## What activation energy does a fluorinated depth have at fixed exposure time?

**Question.** I model the fluorination of ZrO₂ by HF between 200 and 350 °C. Every sample gets the same exposure time $t$, and the modified depth $x$ follows

$$x^2+Ax=Bt .$$

Here $B$ has the activation energy $E_B$, and $B/A$ has the activation energy $E_L$. If I plot $\ln x$ against $1/T$, which energy does the slope give: $E_L$, $E_B$, or something else? And should the plot be straight?

---

**Answer.** The local slope gives

$$E_{\rm app}=\frac{xE_B+AE_L}{2x+A},$$

which tends to $E_L$ for $x\ll A$ and to $E_B/2$ for $x\gg A$. The plot is straight if $E_B=2E_L$, and otherwise it bends. The problems below build this up from the growth law and end with your temperature window.

Throughout, $\beta=1/(k_BT)$, and the activation energy of a positive quantity $Q$ is $-d\ln Q/d\beta$. A quantity that grows on heating therefore has a positive activation energy. $E_B$ and $E_L$ are taken as independent of temperature.

### Problem 1: Where do A and B come from?

A fluoride layer of thickness $x$ covers the oxide. HF dissolves at its outer face with concentration $c_s$, diffuses through it with diffusion coefficient $D$, and reacts at the inner face at the rate $k_rc_i$ per area, where $c_i$ is the concentration there. Forming a unit volume of fluoride consumes $N$ molecules of HF. Find the growth law for $x(0)=0$, and express $E_B$ and $E_L$ through the energies of $D$, $k_r$ and $c_s$.

**Solution.** The reaction is taken as

$$\mathrm{ZrO_2+4\,HF\rightarrow ZrF_4+2\,H_2O},$$

so $N$ is four times the number of ZrF₄ units per volume. The premises are:

- The HF pressure is fixed, and $c_s$ is in equilibrium with the gas.
- The HF stored in the layer is neglected against the HF consumed ($c_s\ll N$), and the concentration profile is steady at each thickness.
- Water leaves without slowing the reaction.
- The fluoride stays in place during the exposure, and some oxide remains beneath it.

In the steady state the diffusion flux equals the reaction flux:

$$J=\frac{D(c_s-c_i)}{x}=k_rc_i .$$

Eliminating $c_i$ gives

$$J=\frac{c_s}{x/D+1/k_r},\qquad \frac{c_i}{c_s}=\frac{1/k_r}{x/D+1/k_r}.$$

The two terms in the denominator of $J$ act as resistances in series, one for diffusion and one for reaction. The layer grows at the rate $dx/dt=J/N$, so

$$\left(\frac{x}{D}+\frac1{k_r}\right)dx=\frac{c_s}{N}\,dt .$$

Integrate from zero thickness and multiply by $2D$:

$$x^2+\frac{2D}{k_r}x=\frac{2Dc_s}{N}t .$$

Comparison with $x^2+Ax=Bt$ yields

$$A=\frac{2D}{k_r},\qquad B=\frac{2Dc_s}{N},\qquad \frac BA=\frac{k_rc_s}{N}.$$

Let $D$, $k_r$ and $c_s$ vary as $e^{-\beta E_D}$, $e^{-\beta E_k}$ and $e^{-\beta H}$, with $N$ constant. Here $H$ is the enthalpy of dissolution of HF in the layer, negative if dissolution releases heat. Energies add when quantities multiply, so

$$E_B=E_D+H,\qquad E_L=E_k+H .$$

Both energies contain the uptake of HF. $E_B$ is thus the migration energy in $D$ if $H=0$.

### Problem 2: How deep is the layer after a given time?

Solve the growth law for $x$ and find its forms for short and long exposure.

**Solution.** The positive root of the quadratic is

$$x=\frac{-A+\sqrt{A^2+4Bt}}{2}=\frac{2Bt}{A+\sqrt{A^2+4Bt}} .$$

The second form follows on multiplying numerator and denominator by $A+\sqrt{A^2+4Bt}$.

For $4Bt\ll A^2$ the square root tends to $A$, and

$$x\simeq\frac BA\,t .$$

This is reaction-limited growth. For $4Bt\gg A^2$ the square root tends to $2\sqrt{Bt}$, which outweighs $A$, and

$$x\simeq\sqrt{Bt} .$$

This is diffusion-limited growth.

The two limits already show the end values of the activation energy. At fixed $t$, the thin layer inherits the energy $E_L$ of $B/A$. The thick layer goes as the square root of $B$, and a square root halves an activation energy, which leaves $E_B/2$.

### Problem 3: What is the activation energy in between?

Find $E_{\rm app}=-(\partial\ln x/\partial\beta)_t$ for any depth.

**Solution.** First find the activation energy of $A$. Since $A=B/(B/A)$, it is the difference $E_B-E_L$:

$$\frac{dB}{d\beta}=-E_BB,\qquad \frac{dA}{d\beta}=-(E_B-E_L)A .$$

The coefficient $A$ therefore changes with temperature unless $E_B=E_L$, and its derivative has to be kept. Differentiate $x^2+Ax=Bt$ at fixed $t$:

$$(2x+A)\frac{\partial x}{\partial\beta}-(E_B-E_L)Ax=-E_BBt .$$

Replace $Bt$ on the right by $x^2+Ax$ and collect terms:

$$(2x+A)\frac{\partial x}{\partial\beta}=-E_Bx^2-E_BAx+(E_B-E_L)Ax=-x\,(xE_B+AE_L).$$

The terms in $E_BAx$ cancel. Division by $-x(2x+A)$ gives

$$\boxed{E_{\rm app}=\frac{xE_B+AE_L}{2x+A}}$$

Both $x$ and $A$ are taken at the temperature where the slope is read.

Two consequences follow.

1. Because $d\beta=-dT/(k_BT^2)$, the relative change of depth per kelvin is
$$\frac1x\left(\frac{\partial x}{\partial T}\right)_t=\frac{E_{\rm app}}{k_BT^2}.$$
2. If you record the thickness of oxide consumed instead of the thickness of fluoride formed, and the two have a constant ratio, $\ln x$ shifts by a constant. The activation energy stays the same.

### Problem 4: What sets the weight of each limit?

Write $E_{\rm app}$ as a weighted mean of $E_L$ and $E_B/2$, interpret the weight, and find how wide the transition is.

**Solution.** Set

$$w=\frac{A}{2x+A},\qquad 1-w=\frac{2x}{2x+A}.$$

Then

$$E_{\rm app}=wE_L+(1-w)\frac{E_B}{2}.$$

Inserting $A=2D/k_r$ from Problem 1 gives

$$w=\frac{1/k_r}{x/D+1/k_r}=\frac{c_i}{c_s}.$$

The weight of the reaction-limited energy is thus the share of the reaction in the total resistance at the end of the exposure. It equals the HF concentration at the inner face relative to that at the outer face.

As $x$ grows from zero at fixed temperature, $w$ falls from 1 towards 0, and $E_{\rm app}$ moves steadily from $E_L$ towards $E_B/2$. It lies halfway when $w=1/2$, that is, at $x=A/2$. The growth law then gives the time

$$t_{1/2}=\frac{3A^2}{4B}.$$

To come within one tenth of the gap between the limits, the layer needs $w\ge9/10$ on the thin side, which means $x\le A/18$. On the thick side it needs $w\le1/10$, which means $x\ge9A/2$. Between these bounds the depth grows by a factor of 81 and the exposure time by a factor of 422.

### Problem 5: Why half of E_B, when diffusion has the whole of it?

Suppose you fix the depth instead and record the time $t_x$ needed to reach it at each temperature. Find the activation energy $E_t$ of $1/t_x$, and relate it to $E_{\rm app}$.

**Solution.** The growth law gives $t_x=(x^2+Ax)/B$. At fixed $x$,

$$E_t=\left(\frac{\partial\ln t_x}{\partial\beta}\right)_x=E_B-\frac{A(E_B-E_L)}{x+A}=\frac{xE_B+AE_L}{x+A}.$$

This tends to $E_L$ for thin layers and to the full $E_B$ for thick ones.

The link between the two energies is the local exponent of time,

$$n=\left(\frac{\partial\ln x}{\partial\ln t}\right)_T .$$

From $(2x+A)\,\partial x/\partial t=B$ and $Bt=x(x+A)$ it follows that

$$n=\frac{Bt}{x(2x+A)}=\frac{x+A}{2x+A},$$

which runs from 1 to $1/2$. Multiplication gives

$$E_{\rm app}=nE_t .$$

Heating speeds up the clock by the energy $E_t$, and the depth responds to the faster clock with the power $n$. For a thick layer $n=1/2$, and this is the half in $E_B/2$.

Depths at several times and temperatures yield $n$ and $E_{\rm app}$, and their quotient $E_{\rm app}/n$ is the activation energy at fixed depth.

### Problem 6: Which way does the Arrhenius plot bend?

At fixed $t$, both $x$ and $A$ change with temperature. Find $dE_{\rm app}/d\beta$, and say what a straight line through two temperatures measures.

**Solution.** Use the scaled depth $u=x/A$ and the scaled time $\tau=Bt/A^2$. The growth law becomes

$$u^2+u=\tau,$$

and the result of Problem 3 becomes

$$E_{\rm app}=\frac{uE_B+E_L}{2u+1}.$$

The scaled time varies as

$$\frac{d\ln\tau}{d\beta}=-E_B+2(E_B-E_L)=E_B-2E_L .$$

Hence

$$\frac{du}{d\beta}=(E_B-2E_L)\frac{u(1+u)}{1+2u},\qquad \frac{dE_{\rm app}}{du}=\frac{E_B-2E_L}{(1+2u)^2}.$$

The product of the two is

$$\frac{dE_{\rm app}}{d\beta}=(E_B-2E_L)^2\,\frac{u(1+u)}{(1+2u)^3}\ \ge 0 .$$

The difference of the energies enters as a square, so its sign drops out. Heating lowers $\beta$, and $E_{\rm app}$ falls on heating whenever $E_B\ne2E_L$. There are two cases:

- **$2E_L>E_B$.** Heating raises $u$. The layer passes from reaction-limited to diffusion-limited, and $E_{\rm app}$ falls from $E_L$ towards $E_B/2$.
- **$2E_L<E_B$.** Heating lowers $u$. The layer passes from diffusion-limited to reaction-limited, even though it gets thicker if both energies are positive, because $A$ grows faster than $x$. Now $E_{\rm app}$ falls from $E_B/2$ towards $E_L$.

The sense of the bend therefore doesn't tell you which limit lies at the hot end. A series in exposure time does, since $n$ from Problem 5 is near 1 in one limit and near $1/2$ in the other.

A line through the depths $x_1$ and $x_3$ at temperatures $T_1<T_3$ has the energy

$$\bar E=\frac{\ln(x_3/x_1)}{\beta_1-\beta_3}=\frac{1}{\beta_1-\beta_3}\int_{\beta_3}^{\beta_1}E_{\rm app}\,d\beta .$$

It is the mean of the local energy over $\beta$, and it lies between the local values at the two ends.

### Problem 7: HF on ZrO₂ between 200 and 350 °C

Take a model oxide with the assumed energies $E_B=$ 0.8 eV and $E_L=$ 0.9 eV. At 275 °C let the assumed coefficients be $A=$ 20 nm and $B=$ 10 nm²/s. The exposure lasts 60 s.

(a) Find the depth and the local activation energy at 200, 275 and 350 °C.
(b) Find the energy from a line through the two end points.
(c) Find the temperature at which $E_{\rm app}$ is halfway between its limits.
(d) Repeat (b) for an exposure of 600 s.

**Solution.** All results here belong to the model with these assumed parameters.

**(a)** With $\beta_2$ for the middle temperature and $A_2$, $B_2$ for the coefficients there,

$$A=A_2e^{-(E_B-E_L)(\beta-\beta_2)},\qquad B=B_2e^{-E_B(\beta-\beta_2)} .$$

At 275 °C the product $Bt$ is 600 nm². The root from Problem 2 is $x=$ 16.5 nm, so $w=A/(2x+A)=$ 0.378, and the weighted mean of Problem 4 gives 0.589 eV. The other rows follow in the same way. The last column is $E_{\rm app}/(k_BT^2)$ from Problem 3.

| Temperature (°C) | $A$ (nm) | $B$ (nm²/s) | $x$ (nm) | $w$ | $E_{\rm app}$ (eV) | Change of depth (% per K) |
|---|---|---|---|---|---|---|
| 200 | 28.0 | 0.682 | 1.39 | 0.909 | 0.855 | 4.43 |
| 275 | 20 | 10 | 16.5 | 0.378 | 0.589 | 2.27 |
| 350 | 15.5 | 76.8 | 60.6 | 0.113 | 0.457 | 1.36 |

Here $2E_L>E_B$, the first case of Problem 6. The cold end lies nearer to $E_L$, the hot end nearer to $E_B/2=$ 0.400 eV. A given small temperature error changes the depth by a larger fraction at the cold end than at the hot end.

**(b)** The end points give

$$\bar E=\frac{\ln(x_3/x_1)}{\beta_1-\beta_3},$$

which is 0.639 eV. This is neither $E_L$ nor $E_B/2$. If you took the whole window as diffusion-limited and doubled the slope, you'd report $E_B=$ 1.28 eV, while the model was built with 0.8 eV. If you took it as reaction-limited, you'd report $E_L=$ 0.639 eV instead of 0.9 eV.

**(c)** Halfway means $u=1/2$ and hence $\tau=3/4$. With $\tau=\tau_2e^{(E_B-2E_L)(\beta-\beta_2)}$ and $\tau_2=B_2t/A_2^2$, the condition reads

$$\beta_{1/2}=\beta_2+\frac{\ln(4\tau_2/3)}{2E_L-E_B}.$$

This corresponds to 257.6 °C, inside your window. The local energy there is the mean of $E_L$ and $E_B/2$, namely 0.650 eV.

**(d)** A longer exposure raises $u$ at every temperature and so lowers $E_{\rm app}$ at every temperature, because $2E_L>E_B$. For 600 s the depths at the two ends are 10.6 nm and 207 nm, and the line through them gives $\bar E=$ 0.503 eV. The same oxide, gas and temperatures thus yield a lower activation energy, because the exposure time is part of what the slope measures. State $t$ with the slope, and state $x/A$ if you want to assign it to reaction or diffusion.

Temperature runs from 200 to 350 °C in the plot of the local energy $E_{\rm app}$ for exposures of 60 s and 600 s, with $E_B=$ 0.8 eV, $E_L=$ 0.9 eV and the coefficients $A=$ 20 nm and $B=$ 10 nm²/s at 275 °C held fixed. Both curves fall on heating and stay between $E_L$ and $E_B/2$. The curve for the longer exposure is the lower one throughout.

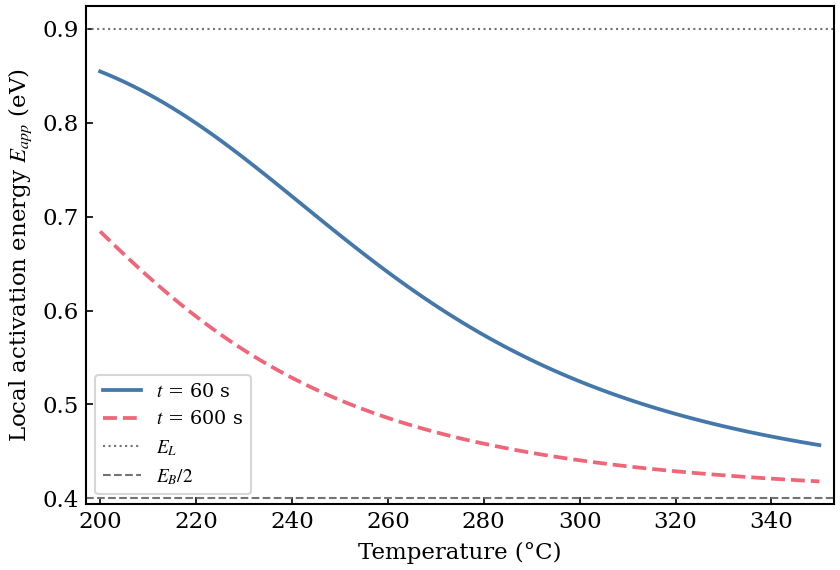

